\section*{How a Bragg mirror's delay responds to change}

An external-cavity laser is closed by a uniform, lossless silicon nitride grating of length $L=$ 5 mm. The model assumes a coupling coefficient $\kappa=$ 2 cm$^{-1}$ and a group index $n_g=$ 2.0, so $v_g=c/n_g$. How does the reflection delay at the Bragg frequency $\omega_B$ respond when one of these three quantities changes and the other two stay fixed?

\subsection*{The result to reason with}

Fields vary as $e^{-i\omega t}$. Light enters at $z=0$, and nothing enters at $z=L$. With $\delta=(\omega-\omega_B)/v_g$ near $\omega_B$ and constant real $\kappa>0$, the forward and backward envelopes $A$ and $B$ obey
\begin{equation}
\frac{d}{dz}\begin{pmatrix}A\\B\end{pmatrix}=M\begin{pmatrix}A\\B\end{pmatrix},\qquad
M=\begin{pmatrix} i\delta & i\kappa\\ -i\kappa & -i\delta\end{pmatrix}.
\end{equation}
Since $M^2=s^2\,\mathbf 1$ with $s^2=\kappa^2-\delta^2$, we have $e^{-ML}=\cosh(sL)\,\mathbf 1-M\sinh(sL)/s$. Applying this to $B(L)=0$ gives
\begin{equation}
r=\frac{B(0)}{A(0)}=\frac{i\kappa\sinh(sL)}{s\cosh(sL)-i\delta\sinh(sL)}.
\end{equation}

\textbf{Stop and predict:} what is the phase of $r$ near $\delta=0$?

It is $\varphi=\pi/2+\arctan[\delta\tanh(sL)/s]$. In this time convention the delay is $\tau=d\varphi/d\omega$, so at $\omega_B$
\begin{equation}
\tau=\frac{\tanh(\kappa L)}{\kappa v_g},\qquad
L_{\mathrm{eff}}=\frac{v_g\tau}{2}=\frac{\tanh(\kappa L)}{2\kappa}.
\end{equation}
A point mirror with frequency-independent phase at depth $L_{\mathrm{eff}}$ in the unperturbed guide gives the same delay. The power reflectance is $R=|r|^2=\tanh^2(\kappa L)$.

Initially, $R=$ 0.580, $L_{\mathrm{eff}}=$ 1.90 mm and $\tau=$ 25.4 ps.

\subsection*{Change 1: double the length}

\textbf{Stop and predict:} does the delay rise, and does it double?

For positive argument, $\tanh$ rises but is concave, and it starts from zero. The delay therefore rises by less than a factor of two. The double-argument formula gives the size:
\begin{equation}
\tanh(2\kappa L)=\frac{2\tanh(\kappa L)}{1+R}
\quad\Rightarrow\quad \frac{\tau_{2L}}{\tau}=\frac{2}{1+R}.
\end{equation}
Here $R$ is the initial reflectance. The factor is 1.27, and the new delay is 32.2 ps.

\subsection*{Change 2: double the coupling}

\textbf{Stop and predict:} the numerator again becomes $\tanh(2\kappa L)$. What does the denominator do?

It doubles, while the numerator grows by less than two. The delay falls:
\begin{equation}
\frac{\tau_{2\kappa}}{\tau}=\frac{1}{1+R}.
\end{equation}
The factor is 0.633, the new delay is 16.1 ps, and the depth shrinks to 1.21 mm.

\subsection*{Change 3: raise the group index}

\textbf{Stop and predict:} if $n_g$ rises by 10\,\%, does the equivalent mirror move?

No: $L_{\mathrm{eff}}$ contains only $\kappa$ and $L$. Light travels the same equivalent path more slowly, so $\tau$ rises by the same percentage, to 27.9 ps.

\subsection*{Compare the first two changes}

\textbf{Stop and predict:} which change gives the higher reflectance?

Neither. Both double $\kappa L$, so both give $R=$ 0.929. Their delays nevertheless differ by a factor of two:
\begin{equation}
\frac{\tau_{2L}}{\tau_{2\kappa}}=2.
\end{equation}
Reflectance depends on the product $\kappa L$; delay at fixed $\kappa L$ and $v_g$ is proportional to $L$.

Grating length $L$ runs along the horizontal axis of the figure, and the two curves give the delay $\tau$ at $\omega_B$ for $\kappa=$ 2 cm$^{-1}$ and 4 cm$^{-1}$, with $n_g=$ 2.0 held fixed. Doubling the length follows the upper curve from the first vertical line to the second, where the delay is higher but already levelling off. Doubling the coupling instead drops to the lower curve at the first line.

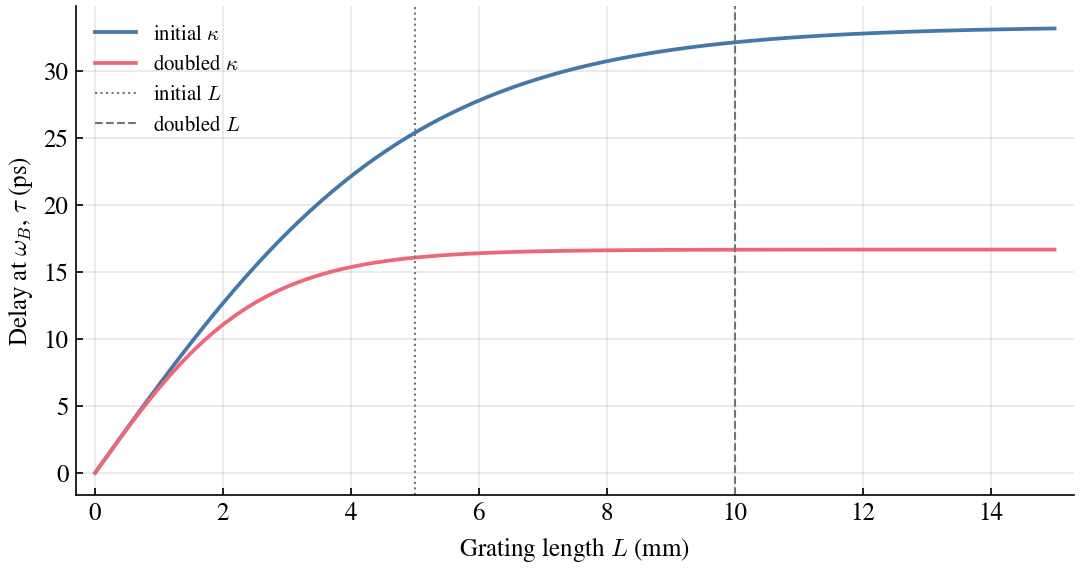

